\section*{The Stark series of a hydrogen-like ion to third order}

A uniform static electric field shifts and splits the energy levels of an ion with one electron. We derive the shift through the third power of the field. Parabolic coordinates turn the Schr\"odinger equation into two ordinary differential equations. We treat each by perturbation theory, with a separation constant in the role of the eigenvalue, and then obtain the energy from the condition that links the two constants.

\subsection*{1. Premises and units}

\begin{enumerate}
\item One electron moves in the Coulomb field of a point nucleus of charge $Ze$, which is held fixed at the origin.
\item The electron obeys the nonrelativistic Schr\"odinger equation. Spin and the radiation field are not part of the model.
\item The applied field is uniform and static, has magnitude $F$ and points along $+z$. The electron has charge $-e$, so its potential energy in this field is $+eFz$.
\item The energy and the wave function are sought as formal power series in $F$ that start from a bound state of the field-free ion. At each order the wave function must be finite everywhere and decay at large distance. The results are the coefficients of this series; its convergence is not assumed.
\end{enumerate}

We use atomic units: lengths are measured in Bohr radii $a_0$, energies in hartrees, $E_{\mathrm h}=27.2114$~eV, and fields in units of $E_{\mathrm h}/(ea_0)=514.22$~V/nm. The equation to be solved is then
\begin{equation}
\left(-\frac12\nabla^2-\frac{Z}{r}+Fz\right)\psi=E\psi .
\label{eq:schr}
\end{equation}

\subsection*{2. Separation in parabolic coordinates}

Let $\rho$ be the distance from the $z$ axis and $\varphi$ the angle around it. The parabolic coordinates $\xi$ and $\eta$, each running from $0$ to $\infty$, are defined by
\begin{equation}
\xi=r+z,\qquad \eta=r-z .
\end{equation}
Hence $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$ and $\rho=\sqrt{\xi\eta}$. When we form $d\rho^2+dz^2$, the cross terms in $d\xi\,d\eta$ cancel, and the line element is
\begin{equation}
d\ell^2=\frac{\xi+\eta}{4\xi}\,d\xi^2+\frac{\xi+\eta}{4\eta}\,d\eta^2+\xi\eta\,d\varphi^2 .
\end{equation}
The coordinates are therefore orthogonal. The product of the three scale factors gives the volume element $\tfrac14(\xi+\eta)\,d\xi\,d\eta\,d\varphi$, and the formula for the Laplacian in orthogonal coordinates gives
\begin{equation}
\nabla^2=\frac{4}{\xi+\eta}\left(\frac{\partial}{\partial\xi}\,\xi\,\frac{\partial}{\partial\xi}+\frac{\partial}{\partial\eta}\,\eta\,\frac{\partial}{\partial\eta}\right)+\frac{1}{\xi\eta}\frac{\partial^2}{\partial\varphi^2}.
\end{equation}

We try the product
\begin{equation}
\psi=\chi_1(\xi)\,\chi_2(\eta)\,e^{im\varphi},
\end{equation}
where $m$ is an integer so that $\psi$ is single-valued, and we write $\mu=|m|$. Move $E\psi$ to the left of Eq.~\eqref{eq:schr} and multiply by $-(\xi+\eta)/2$. The Coulomb term becomes the constant $Z$, the field term becomes $-F(\xi^2-\eta^2)/4$, the energy term becomes $E(\xi+\eta)/2$, and the angular term becomes $-\tfrac14m^2(1/\xi+1/\eta)$.

After division by $\psi$, a function of $\xi$, a function of $\eta$ and the constant $Z$ add up to zero. Since $\xi$ and $\eta$ vary independently, each function is a constant. Calling these constants $-\beta_1$ and $-\beta_2$, we have
\begin{align}
\frac{d}{d\xi}\left(\xi\frac{d\chi_1}{d\xi}\right)+\left(\frac{E\xi}{2}-\frac{m^2}{4\xi}-\frac{F\xi^2}{4}+\beta_1\right)\chi_1&=0,
\label{eq:xi}\\
\frac{d}{d\eta}\left(\eta\frac{d\chi_2}{d\eta}\right)+\left(\frac{E\eta}{2}-\frac{m^2}{4\eta}+\frac{F\eta^2}{4}+\beta_2\right)\chi_2&=0,
\label{eq:eta}
\end{align}
with the condition
\begin{equation}
\beta_1+\beta_2=Z .
\label{eq:sum}
\end{equation}

\subsection*{3. Reduction to one eigenvalue problem}

The series starts from a bound state, so its leading energy is negative and we can define
\begin{equation}
\varepsilon=\sqrt{-2E},\qquad \lambda=\frac{F}{4\varepsilon^3}.
\label{eq:scale}
\end{equation}
Put $x=\varepsilon\xi$ in Eq.~\eqref{eq:xi} and divide by $-\varepsilon$. The result is
\begin{equation}
(\hat A+\lambda x^2)\,u=b\,u,\qquad
\hat A=-\frac{d}{dx}\,x\,\frac{d}{dx}+\frac{m^2}{4x}+\frac{x}{4},
\label{eq:eig}
\end{equation}
where $u(x)=\chi_1(x/\varepsilon)$ and $b=\beta_1/\varepsilon$. The substitution $x=\varepsilon\eta$ turns Eq.~\eqref{eq:eta} into the same equation with $-\lambda$ in place of $\lambda$ and with $b=\beta_2/\varepsilon$. One calculation of $b$ as a series in $\lambda$ thus serves both coordinates. The parameter $\lambda$ contains the unknown energy; we hold it as an independent variable until Section 8.

The scalar product is $\langle u|v\rangle=\int_0^\infty uv\,dx$ for real functions. Two integrations by parts show that $\hat A$ is symmetric, because the boundary term $x(uv'-vu')$ vanishes at both ends for regular, decaying solutions.

\subsection*{4. The problem at zero field}

Set $\lambda=0$. Near $x=0$ the finite solution behaves as $x^{\mu/2}$, and at large $x$ the decaying solution carries the factor $e^{-x/2}$. Writing $u=x^{\mu/2}e^{-x/2}w(x)$ gives
\begin{equation}
xw''+(\mu+1-x)\,w'+\left(b-\frac{\mu+1}{2}\right)w=0 .
\end{equation}
This is Kummer's equation. Its regular solution grows like $e^x$ times a power of $x$, which spoils the decay of $u$, unless its power series terminates. Termination requires $b-(\mu+1)/2$ to be an integer $j\ge0$, and $w$ is then the associated Laguerre polynomial $L_j^\mu$, taken positive at $x=0$. We denote the eigenvalue by $\nu$ and use it to label the normalized eigenfunction:
\begin{equation}
\nu=j+\frac{\mu+1}{2},\qquad
|\nu\rangle=\sqrt{\frac{j!}{(j+\mu)!}}\;x^{\mu/2}e^{-x/2}L_j^\mu(x).
\label{eq:basis}
\end{equation}
For fixed $m$ these functions form a complete orthonormal set. Their eigenvalues are nondegenerate and spaced by one. Nondegenerate perturbation theory therefore applies to Eq.~\eqref{eq:eig}, whatever the degeneracy of the ion's energy level.

\subsection*{5. Matrix elements of the perturbation}

The Laguerre polynomials obey the recurrence
\begin{equation}
xL_j^\mu=(2j+\mu+1)L_j^\mu-(j+1)L_{j+1}^\mu-(j+\mu)L_{j-1}^\mu .
\end{equation}
Define
\begin{equation}
g(\tau)=\tau^2-\frac{m^2}{4},
\end{equation}
so that $g(\nu+\tfrac12)=(j+1)(j+\mu+1)$ and $g(\nu-\tfrac12)=j(j+\mu)$. With the normalization factors of Eq.~\eqref{eq:basis}, the recurrence becomes
\begin{equation}
x|\nu\rangle=2\nu|\nu\rangle-\sqrt{g(\nu+\tfrac12)}\;|\nu+1\rangle-\sqrt{g(\nu-\tfrac12)}\;|\nu-1\rangle .
\label{eq:x}
\end{equation}
The matrix of $x$ is tridiagonal, and its square connects states up to two steps apart. A diagonal element of the square is the sum of the squares of the three coefficients in Eq.~\eqref{eq:x}. An element between neighbors is their connecting element times the sum of their two diagonal elements. An element across two steps is the product of the two connecting elements. Labeling each element by the midpoint $\tau$ of its two states, we find
\begin{align}
\langle\nu|x^2|\nu\rangle&=4\nu^2+g(\nu+\tfrac12)+g(\nu-\tfrac12)=6\nu^2+\frac{1-m^2}{2},
\label{eq:V0}\\
\langle\tau+\tfrac12|x^2|\tau-\tfrac12\rangle&=-4\tau\sqrt{g(\tau)},
\label{eq:V1}\\
\langle\tau+1|x^2|\tau-1\rangle&=\sqrt{G(\tau)},
\label{eq:V2}
\end{align}
where
\begin{equation}
G(\tau)=g(\tau-\tfrac12)\,g(\tau+\tfrac12)=\tau^4-\frac{1+m^2}{2}\,\tau^2+\frac{(1-m^2)^2}{16}.
\end{equation}
For $j=0$ the factor $g(\nu-\tfrac12)$ is zero, and for $j=1$ the factor $g(\nu-\tfrac32)$ is zero. Any term below that would involve a state with negative $j$ contains one of these vanishing factors. The formulas therefore hold for the lowest states without change.

\subsection*{6. The separation constant to third order}

Expand the eigenvalue and the eigenfunction as
\begin{equation}
b(\nu,\lambda)=\nu+b_1\lambda+b_2\lambda^2+b_3\lambda^3+\cdots,\qquad
u=v_0+\lambda v_1+\lambda^2v_2+\cdots,
\end{equation}
with $v_0=|\nu\rangle$. We fix the normalization by taking every correction $v_p$ orthogonal to $v_0$. The terms of order $\lambda^p$ in Eq.~\eqref{eq:eig} give
\begin{equation}
(\hat A-\nu)\,v_p+x^2v_{p-1}=\sum_{q=1}^{p}b_q\,v_{p-q}.
\label{eq:order}
\end{equation}
Projection on $|\nu\rangle$ yields $b_p=\langle\nu|x^2|v_{p-1}\rangle$. To find the corrections, abbreviate $V_{st}=\langle\nu+s|x^2|\nu+t\rangle$ and project on $|\nu+s\rangle$ with $s\ne0$. On that state $\hat A-\nu$ has the eigenvalue $s$, so
\begin{equation}
\langle\nu+s|v_1\rangle=-\frac{V_{s0}}{s},\qquad
\langle\nu+s|v_2\rangle=\sum_{t\ne0}\frac{(V_{st}-b_1\delta_{st})V_{t0}}{st}.
\end{equation}
By Eq.~\eqref{eq:order}, each order reaches two steps further than the last. Every $v_p$ is thus a finite sum of basis functions, and is regular and decaying as premise 4 demands. The eigenvalue coefficients are
\begin{equation}
b_1=V_{00},\qquad
b_2=-\sum_{s\ne0}\frac{V_{0s}^2}{s},\qquad
b_3=\sum_{s,t\ne0}\frac{V_{0s}(V_{st}-b_1\delta_{st})V_{t0}}{st},
\end{equation}
where $s$ and $t$ take the values $\pm1$ and $\pm2$.

\paragraph{First order.} Equation~\eqref{eq:V0} gives directly
\begin{equation}
b_1=6\nu^2+\frac{1-m^2}{2}.
\label{eq:b1}
\end{equation}

\paragraph{Second order.} We write $[h]_a^{c}$ for $h(c)-h(a)$. The terms $s=\pm1$ have midpoints $\nu\pm\tfrac12$, and the terms $s=\pm2$ have midpoints $\nu\pm1$. Opposite values of $s$ enter with opposite signs, so
\begin{align}
b_2&=-16\left[\tau^2g(\tau)\right]_{\nu-1/2}^{\nu+1/2}-\frac12\left[G(\tau)\right]_{\nu-1}^{\nu+1}\nonumber\\
&=-(64\nu^3+16\nu-8m^2\nu)-(4\nu^3+3\nu-m^2\nu)\nonumber\\
&=-\nu\,(68\nu^2-9m^2+19).
\label{eq:b2}
\end{align}

\paragraph{Third order.} We split the double sum into three parts. For the terms with $s=t$, Eq.~\eqref{eq:V0} gives $V_{ss}-b_1=6s(2\nu+s)=12s\tau$, where $\tau=\nu+s/2$ is again the midpoint. The terms $s=t=\pm1$ contribute
\begin{equation}
T_1=192\left[\tau^3g(\tau)\right]_{\nu-1/2}^{\nu+1/2}
=960\nu^4+(480-144m^2)\nu^2+12-12m^2 ,
\end{equation}
and the terms $s=t=\pm2$ contribute
\begin{equation}
T_2=6\left[\tau G(\tau)\right]_{\nu-1}^{\nu+1}
=60\nu^4+(102-18m^2)\nu^2+\frac{27-30m^2+3m^4}{4}.
\end{equation}

A term with $s\ne t$ vanishes when $|s-t|>2$. The remaining pairs are $(1,2)$, $(-1,-2)$ and $(1,-1)$, each occurring in both orders. Each pair, together with the starting state, makes up three consecutive states $\tau-1$, $\tau$, $\tau+1$. By Eqs.~\eqref{eq:V1} and \eqref{eq:V2}, the product of the three matrix elements that join them is four times $Q(\tau)$, where
\begin{equation}
Q(\tau)=(4\tau^2-1)\,G(\tau)=4\tau^6-(3+2m^2)\tau^4+\frac{3+m^4}{4}\,\tau^2-\frac{(1-m^2)^2}{16}.
\end{equation}
The three pairs have centers $\tau=\nu+1$, $\nu-1$, $\nu$ and denominators $st=2$, $2$, $-1$. Their sum is a second difference. The second differences of $\tau^6$, $\tau^4$ and $\tau^2$ are $30\nu^4+30\nu^2+2$, $12\nu^2+2$ and $2$, so
\begin{align}
T_3&=4\left[Q(\nu+1)+Q(\nu-1)-2Q(\nu)\right]\nonumber\\
&=480\nu^4+(336-96m^2)\nu^2+14-16m^2+2m^4 .
\end{align}
Adding $T_1$, $T_2$ and $T_3$ gives
\begin{equation}
b_3=6\nu^2\,(250\nu^2-43m^2+153)+\frac{131-142m^2+11m^4}{4}.
\label{eq:b3}
\end{equation}

\subsection*{7. Joining the two coordinates}

Let $n_1$ and $n_2$ be the values of $j$ in the $\xi$ and $\eta$ equations, and let $\nu_1$ and $\nu_2$ be the corresponding values of $\nu$. Define
\begin{equation}
n=\nu_1+\nu_2=n_1+n_2+|m|+1,\qquad k=\nu_1-\nu_2=n_1-n_2 .
\end{equation}
For given $n$ and $m$, the number $k$ runs from $-(n-|m|-1)$ to $n-|m|-1$ in steps of two, which makes $n-|m|$ values. Summing over $m$ from $-(n-1)$ to $n-1$ gives $n^2$ states.

Since $\beta_1=\varepsilon\,b(\nu_1,\lambda)$ and $\beta_2=\varepsilon\,b(\nu_2,-\lambda)$, condition \eqref{eq:sum} reads
\begin{equation}
Z=\varepsilon nR,\qquad
R=\frac{b(\nu_1,\lambda)+b(\nu_2,-\lambda)}{n}=1+\sigma_1\lambda+\sigma_2\lambda^2+\sigma_3\lambda^3+\cdots .
\label{eq:R}
\end{equation}
The opposite signs of $\lambda$ make the odd orders differences and the even orders sums. The parts of $b_1$ and $b_3$ that do not contain $\nu$ therefore cancel. From $\nu_1=(n+k)/2$ and $\nu_2=(n-k)/2$ we obtain
\begin{equation}
\nu_1^2-\nu_2^2=nk,\qquad
\nu_1^3+\nu_2^3=\frac{n(n^2+3k^2)}{4},\qquad
\nu_1^4-\nu_2^4=\frac{nk(n^2+k^2)}{2}.
\end{equation}
Inserting these into Eqs.~\eqref{eq:b1}, \eqref{eq:b2} and \eqref{eq:b3} gives
\begin{align}
\sigma_1&=6k,\\
\sigma_2&=-(17n^2+51k^2-9m^2+19),\\
\sigma_3&=6k\,(125n^2+125k^2-43m^2+153).
\end{align}

\subsection*{8. Solving for the energy}

We now take account of the energy hidden in $\lambda$. Equation~\eqref{eq:R} gives $\varepsilon=Z/(nR)$, and Eq.~\eqref{eq:scale} becomes
\begin{equation}
E=-\frac{Z^2}{2n^2R^2},\qquad \lambda=fR^3,\qquad f=\frac{n^3F}{4Z^3}.
\label{eq:implicit}
\end{equation}
The scaled field $f$ consists of known quantities. At $F=0$ we have $R=1$ and $E=-Z^2/(2n^2)$. This identifies $n$ as the principal quantum number, and the $n^2$ product states span its degenerate manifold.

To solve Eq.~\eqref{eq:implicit} order by order, write $R=1+r_1f+r_2f^2+r_3f^3+\cdots$. Cubing gives
\begin{equation}
\lambda=f+3r_1f^2+3(r_2+r_1^2)f^3+\cdots,
\end{equation}
so that $\lambda^2=f^2+6r_1f^3+\cdots$ and $\lambda^3=f^3+\cdots$. We insert these powers into Eq.~\eqref{eq:R} and compare coefficients of $f$, $f^2$ and $f^3$ in turn:
\begin{equation}
r_1=\sigma_1,\qquad r_2=\sigma_2+3\sigma_1^2,\qquad r_3=\sigma_3+9\sigma_1\sigma_2+12\sigma_1^3 .
\end{equation}
The binomial series gives
\begin{equation}
R^{-2}=1-2r_1f+(3r_1^2-2r_2)f^2+(6r_1r_2-4r_1^3-2r_3)f^3+\cdots,
\end{equation}
and hence
\begin{equation}
E=\frac{Z^2}{n^2}\left[-\frac12+\sigma_1f+\left(\sigma_2+\frac32\sigma_1^2\right)f^2+\left(\sigma_3+6\sigma_1\sigma_2+5\sigma_1^3\right)f^3+\cdots\right].
\end{equation}
At second order, $\tfrac32\sigma_1^2=54k^2$, so the coefficient is
\begin{equation}
\sigma_2+\frac32\sigma_1^2=-(17n^2-3k^2-9m^2+19).
\end{equation}
At third order all three terms share the factor $6k$:
\begin{align}
\sigma_3+6\sigma_1\sigma_2+5\sigma_1^3
&=6k\,\bigl[(125n^2+125k^2-43m^2+153)\nonumber\\
&\qquad-(102n^2+306k^2-54m^2+114)+180k^2\bigr]\nonumber\\
&=6k\,(23n^2-k^2+11m^2+39).
\end{align}

Restoring $f=n^3F/(4Z^3)$ yields the Stark series in atomic units, under premises 1 to 4:
\begin{equation}
E=-\frac{Z^2}{2n^2}+E_1+E_2+E_3+\cdots,
\label{eq:series}
\end{equation}
with
\begin{align}
E_1&=\frac{3nk}{2Z}\,F,
\label{eq:E1}\\
E_2&=-\frac{n^4F^2}{16Z^4}\,(17n^2-3k^2-9m^2+19),
\label{eq:E2}\\
E_3&=\frac{3n^7F^3}{32Z^7}\,k\,(23n^2-k^2+11m^2+39).
\label{eq:E3}
\end{align}

\subsection*{9. Consequences}

The sign of $E_1$ follows from the position of the electron. In a zero-field product state, $z=(\xi-\eta)/2$ is averaged with the weight $\xi+\eta$ from the volume element. With $\varepsilon=Z/n$, Eqs.~\eqref{eq:x} and \eqref{eq:V0} give
\begin{equation}
\langle z\rangle=\frac{1}{2\varepsilon}\,
\frac{\langle\nu_1|x^2|\nu_1\rangle-\langle\nu_2|x^2|\nu_2\rangle}{\langle\nu_1|x|\nu_1\rangle+\langle\nu_2|x|\nu_2\rangle}
=\frac{n}{2Z}\,\frac{6nk}{2n}=\frac{3nk}{2Z}.
\label{eq:z}
\end{equation}
Thus $E_1=F\langle z\rangle$. A state with $k>0$ has its electron displaced toward $+z$, where the applied potential energy is positive, and its first-order shift is upward.

The second-order shift is negative for every state. Indeed, $|k|+|m|\le n-1$ implies $3k^2+9m^2\le9(n-1)^2$, which is less than $17n^2$. This term also separates states that have the same $k$ but different $|m|$ and so share the same $E_1$.

The bracket in $E_3$ is positive because $|k|<n$, so $E_3$ has the sign of $k$, as $E_1$ does. Reversing $k$ changes the sign of these two terms and leaves $E_2$ unchanged. Finally, Eqs.~\eqref{eq:xi} and \eqref{eq:eta} contain $m$ through $m^2$, so the states $m$ and $-m$ remain degenerate at every order.

\subsection*{10. Illustration: the $n=4$ manifold of Be$^{3+}$}

We apply the model of Section 1 to Be$^{3+}$, for which $Z=4$, in a field of 2~V/nm. In atomic units this field is $F=0.003889$. For $n=4$ the zero-field energy is $-13.606$~eV, and the scaled field is $f=0.000972$. Equations~\eqref{eq:E1} to \eqref{eq:E3} become
\begin{align}
E_1&=(158.753\ \mathrm{meV})\,k,\\
E_2&=(-0.025727\ \mathrm{meV})\,(17n^2-3k^2-9m^2+19),\\
E_3&=(0.00015009\ \mathrm{meV})\,k\,(23n^2-k^2+11m^2+39).
\end{align}
The 16 states form ten levels. In the table, each row with $m=0$ is one state and each other row is a pair $\pm m$. Energies are in meV, and $\Delta E=E_1+E_2+E_3$.

\begin{center}
\begin{tabular}{rrrrrrrr}
\hline
$n_1$ & $n_2$ & $|m|$ & $k$ & $E_1$ & $E_2$ & $E_3$ & $\Delta E$\\
\hline
3 & 0 & 0 & $3$ & $476.259$ & $-6.792$ & $0.179$ & $469.647$\\
2 & 0 & 1 & $2$ & $317.506$ & $-6.946$ & $0.124$ & $310.684$\\
1 & 0 & 2 & $1$ & $158.753$ & $-6.483$ & $0.068$ & $152.337$\\
2 & 1 & 0 & $1$ & $158.753$ & $-7.409$ & $0.061$ & $151.405$\\
0 & 0 & 3 & $0$ & $0$ & $-5.403$ & $0$ & $-5.403$\\
1 & 1 & 1 & $0$ & $0$ & $-7.255$ & $0$ & $-7.255$\\
0 & 1 & 2 & $-1$ & $-158.753$ & $-6.483$ & $-0.068$ & $-165.304$\\
1 & 2 & 0 & $-1$ & $-158.753$ & $-7.409$ & $-0.061$ & $-166.224$\\
0 & 2 & 1 & $-2$ & $-317.506$ & $-6.946$ & $-0.124$ & $-324.577$\\
0 & 3 & 0 & $-3$ & $-476.259$ & $-6.792$ & $-0.179$ & $-483.231$\\
\hline
\end{tabular}
\end{center}

The first order produces seven equally spaced groups. By Eq.~\eqref{eq:z}, the outermost states have mean displacements of $\pm0.238$~nm. The second order splits each of the groups $k=\pm1$ by $0.926$~meV and the group $k=0$ by $1.852$~meV. The third order adds $0.358$~meV to the full width of the manifold, bringing it to $952.877$~meV.

For the two outermost states we can compare the series with a calculation that makes no expansion in $\lambda$. We build the matrices of $\hat A\pm\lambda x^2$ for $m=0$ from Eqs.~\eqref{eq:V0} to \eqref{eq:V2}, keeping the 20 basis functions $j=0,\dots,19$. Counting eigenvalues upward from index zero, we take number $n_1$ of the first matrix and number $n_2$ of the second. Their sum divided by $n$ is $R$, and we iterate $\lambda=fR^3$ to self-consistency. Equation~\eqref{eq:implicit} then gives shifts of $469.634$~meV for $k=3$ and $-483.246$~meV for $k=-3$.

Subtracting the series through second order from these shifts leaves $0.166$~meV and $-0.194$~meV. Subtracting the series through third order leaves $-0.013$~meV and $-0.015$~meV. For both states at this field, Eq.~\eqref{eq:series} taken through $E_3$ reproduces the matrix result to better than a tenth of $|E_3|$.

How does the accuracy of the series depend on the field? The plot shows, on logarithmic axes, the absolute difference between the matrix result and the series cut off after $E_1$, $E_2$ or $E_3$, for the state $k=3$, $m=0$ with $n=4$ and $Z=4$; the vertical line marks the 2~V/nm of the table. The curves are nearly straight, with slopes close to 2, 3 and 4, the powers of $F$ in the first omitted terms, so each added order improves the result throughout this range but gains less as the field grows.

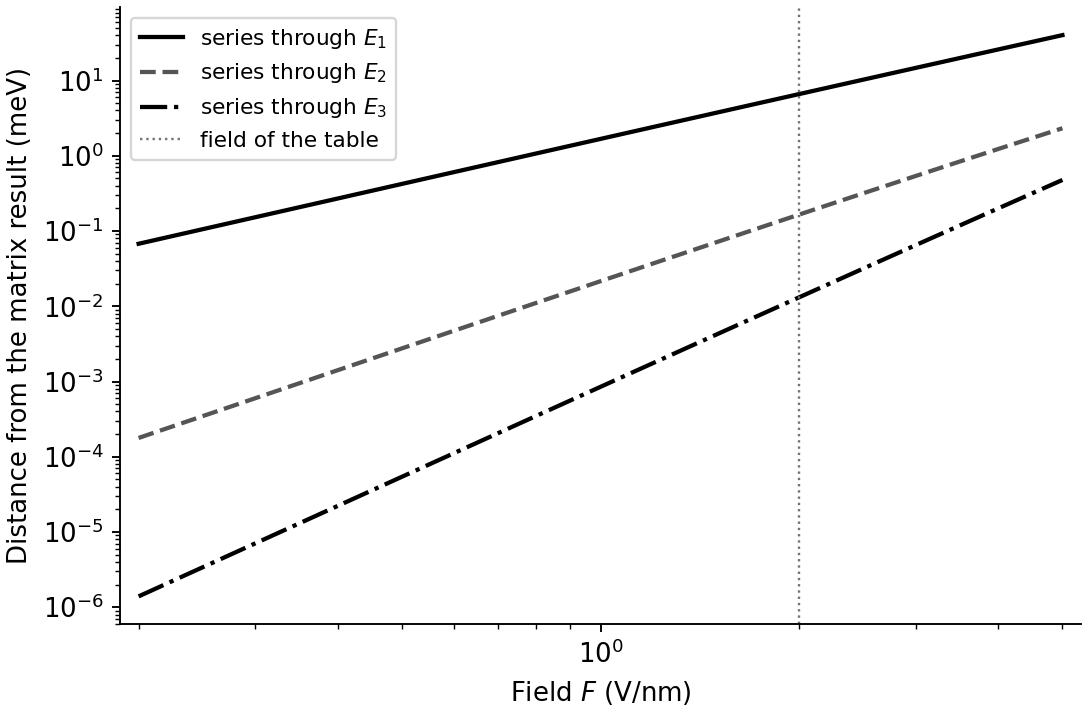

